Dear colleague,

How does the electromigration lifetime of a Cu line respond when its width shrinks from 100 nm to 50 nm? In the model below it falls to 1/2 if you shrink the width alone, to 1/4 if you shrink width and height together at fixed current density, and to 1/16 if you shrink both at fixed current.

## The lifetime of the model line

Take a straight line of width $w$ and height $h$, with $x$ running from the cathode along the electron flow. The magnitude $j$ of the current density, the resistivity $\rho$ and the metal temperature $T$ are uniform and constant in time. I use four premises.

- Atoms move in a layer of thickness $d$ along the top interface and are immobile elsewhere. Their diffusivity there is $D_i=D_0\exp(-E_a/kT)$, with activation energy $E_a$ and Boltzmann's constant $k$.
- The current pushes each atom toward the anode with the force $F=eZ^*\rho j$, where $e$ is the elementary charge and $Z^*$ the magnitude of the effective charge number.
- No atoms enter at the cathode. A void starts there at $t=0$ with zero length and spans the cross-section, while a liner carries the current past it. The line fails when the void length $L$ reaches $L_c=\kappa w$, with $\kappa$ a pure number.
- The anode takes up atoms freely, so that no stress gradient develops.

By the Einstein relation, atoms in the layer drift at $D_iF/kT$. They pass through the area $wd$, and the volume they remove is added to the void: $wh\,\dot L=wd\,D_iF/kT$. The void therefore lengthens at the drift velocity

$$v=\frac{d}{h}\,\frac{D_i\,eZ^*\rho j}{kT},\tag{1}$$

and the lifetime is

$$\tau=\frac{L_c}{v}=\frac{\kappa\,kT}{d\,D_i\,eZ^*}\;\frac{wh}{\rho j}.\tag{2}$$

With the other quantities fixed, $\tau\propto wh/(\rho j)$. This becomes the square of the feature size when $w$ and $h$ shrink in proportion at fixed $\rho$ and $j$.

Your reference line has $w$ = 100 nm and $h$ = 100 nm and runs at $T$ = 570 K and $j$ = 2 × 10⁶ A/cm². For it I assume $d$ = 1 nm, $D_0$ = 10⁻⁶ m²/s, $E_a$ = 0.9 eV, $Z^*$ = 1, $\rho$ = 4 × 10⁻⁸ Ω m and $\kappa$ = 1. The lifetimes below are thus the model's. I call the reference lifetime $\tau_0$, and any parameter that a case does not change keeps its reference value.

## Six changes, predicted by reasoning

**1. Halve the width alone.** The transport layer and the cross-section narrow in the same proportion, so $v$ is unchanged. The void has half as far to grow, and the lifetime halves.

**2. Halve width and height.** The mobile layer now makes up twice the fraction of the cross-section, so $v$ doubles. Half the distance at twice the speed gives $\tau_0/4$.

**3. As in case 2, but keep the total current.** A quarter of the area carries the same current, so $j$ and $F$ rise fourfold. The lifetime is $\tau_0/16$, the fourth power of the scale factor.

**4. As in case 2, but let the resistivity depend on size.** I assume $\rho\propto1+\lambda(1/w+1/h)$ with $\lambda$ = 10 nm, normalised to the reference resistivity. Shrinking doubles the second term and leaves the first, so $\rho$ rises by a factor between 1 and 2. At fixed $Z^*$ the lifetime lies between $\tau_0/8$ and $\tau_0/4$. If instead $Z^*$ falls so that $Z^*\rho$ stays constant, the force is unchanged and you recover case 2.

**5. As in case 2, but cool by $\Delta T$ = 20 K.** At fixed $\rho$ and $Z^*$, equation (2) gives

$$\frac{\partial\ln\tau}{\partial\ln T}=1-\frac{E_a}{kT}.$$

Here $E_a/kT$ = 18.3, so cooling lengthens the life. Extrapolating $\ln\tau$ linearly in $T$ gives the gain $\exp[(E_a/kT-1)\Delta T/T]$ = 1.84, which is too little to repay the factor 4.

**6. As in case 2, but change the cap.** I assume a cap that raises $E_a$ by $\Delta E$ = 0.1 eV at fixed $D_0$ and $d$. The lifetime gains the factor $\exp(\Delta E/kT)$, which repays the shrink at $\Delta E=kT\ln4$ = 0.0681 eV. The assumed increase is larger, so this narrow line outlives the reference.

## The same changes, calculated

Equations (1) and (2) give the following values.

| Case | Predicted $\tau/\tau_0$ | $v$ (nm/s) | $\tau$ (s) | Calculated $\tau/\tau_0$ |
|---|---|---|---|---|
| Reference | 1 | 0.00180 | 5.57 × 10⁴ | 1 |
| 1. Width alone | 1/2 | 0.00180 | 2.78 × 10⁴ | 0.500 |
| 2. Width and height | 1/4 | 0.00359 | 1.39 × 10⁴ | 0.250 |
| 3. Fixed current | 1/16 | 0.0144 | 3480 | 0.0625 |
| 4. Higher resistivity | 1/8 to 1/4 | 0.00419 | 1.19 × 10⁴ | 0.214 |
| 5. Cooler | about 0.459 | 0.00191 | 2.62 × 10⁴ | 0.470 |
| 6. New cap | above 1 | 4.69 × 10⁻⁴ | 1.07 × 10⁵ | 1.91 |

The ratios in cases 1 to 3 are independent of the assumed parameters, which cancel. To bring case 2 back to $\tau_0$ without a new cap, you can cool the line to 528 K or lower $j$ to a quarter. The second choice leaves it with 1/16 of the reference current.

Suppose now that $\kappa$ varies from line to line, with the same distribution in every case. Since $\tau\propto\kappa$, each quantile of the lifetime is equation (2) evaluated at that quantile of $\kappa$. The tabulated ratios then apply to early failures and to the median alike, and on a logarithmic time axis your failure distribution shifts without changing shape.

## A further change: block the anode

Replace the fourth premise by a line of length $\ell$, initially free of stress, whose anode passes no atoms. Let $\sigma(x,t)$ be the hydrostatic stress, positive in tension, and $\Omega$ the atomic volume. The stress adds $-\Omega\sigma$ to the chemical potential, so the drift velocity becomes

$$u=\frac{d\,D_i}{h\,kT}\left(F+\Omega\frac{\partial\sigma}{\partial x}\right).$$

I assume an elastic response $\partial\sigma/\partial t=B\,\partial u/\partial x$ with modulus $B$. Then $\sigma$ obeys a diffusion equation with the coefficient $K=d\,D_iB\Omega/(h\,kT)$. The boundary conditions are $u=0$ at $x=\ell$ and $\sigma=0$ at the void, whose face I hold at $x=0$ on the premise $L_c\ll\ell$. The steady stress is $-Fx/\Omega$, and expanding the departure from it in sine modes gives

$$\sigma=-\frac{Fx}{\Omega}+\frac{2F}{\Omega\ell}\sum_{n=0}^{\infty}\frac{(-1)^n}{q_n^2}\sin(q_nx)\exp(-Kq_n^2t),\qquad q_n=\frac{(2n+1)\pi}{2\ell}.$$

Because $\dot L=u(0,t)$, the void length is $L=-B^{-1}\int_0^\ell\sigma\,\mathrm dx$, or

$$L=L_s\left[1-\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\exp(-Kq_n^2t)\right],\qquad L_s=\frac{F\ell^2}{2B\Omega}.\tag{3}$$

You can again predict the signs. The velocity $u$ obeys the same diffusion equation, starts at $v$, has zero slope at $x=0$ and vanishes at the anode. By the maximum principle it decreases with time, so the void slows as it approaches the saturation length $L_s$. The lifetime therefore exceeds equation (2) by a factor that grows with $r=L_c/L_s$. Case 2 at fixed $\ell$ halves $r$ and must give a lifetime ratio below 1/4. Halving $\ell$ as well doubles $r$ and must give a ratio above 1/4.

For the calculation I assume $\Omega$ = 0.012 nm³. I also assume that $B$ equals the bulk modulus $(C_{11}+2C_{12})/3$ = 137 GPa, formed from the compiled room-temperature values for Cu, $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke). Solving equation (3) for $L=L_c$ gives:

| $w=h$ (nm) | $\ell$ (µm) | $r$ | Lifetime (s) | Ratio to first row |
|---|---|---|---|---|
| 100 | 80 | 0.401 | 6.12 × 10⁴ | 1 |
| 50 | 80 | 0.200 | 1.41 × 10⁴ | 0.230 |
| 50 | 40 | 0.801 | 2.32 × 10⁴ | 0.379 |

Both ratios fall on the predicted side of 1/4. If you shorten the narrow line further, $r$ reaches 1 at $\ell=\sqrt{2B\Omega\kappa w/F}$ = 35.8 µm. Below that length the void saturates short of $L_c$, and the model line does not fail by void growth.

Cases 1 to 3, continued to other widths, appear as straight lines of slope 1, 2 and 4 in the logarithmic plot below, where each lifetime is divided by that of the 100 nm line with the same anode condition. With the anode blocked, $h=w$ and the reference $j$ and $T$, the curve for fixed $\ell$ = 80 µm runs just below case 2. If $\ell$ shrinks from that value in proportion to $w$, the lifetime instead passes through a minimum and rises again as $r$ approaches 1, which it reaches at $w$ = 40.1 nm.

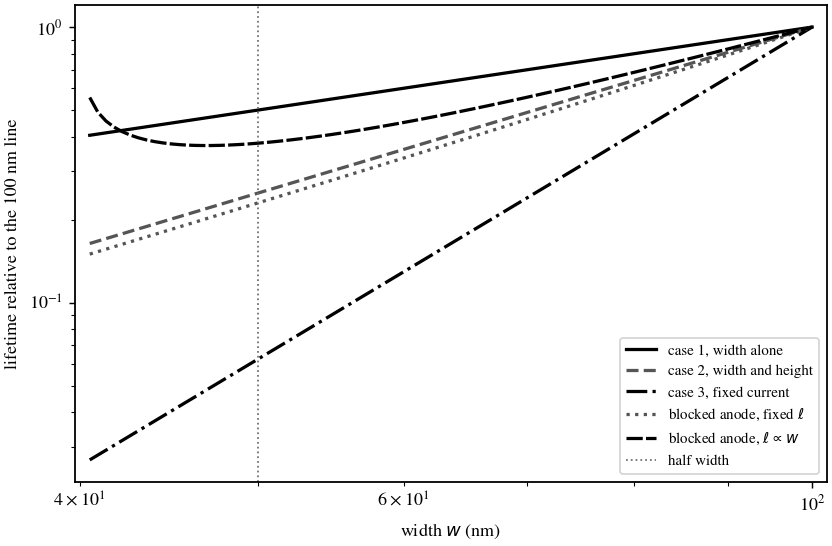

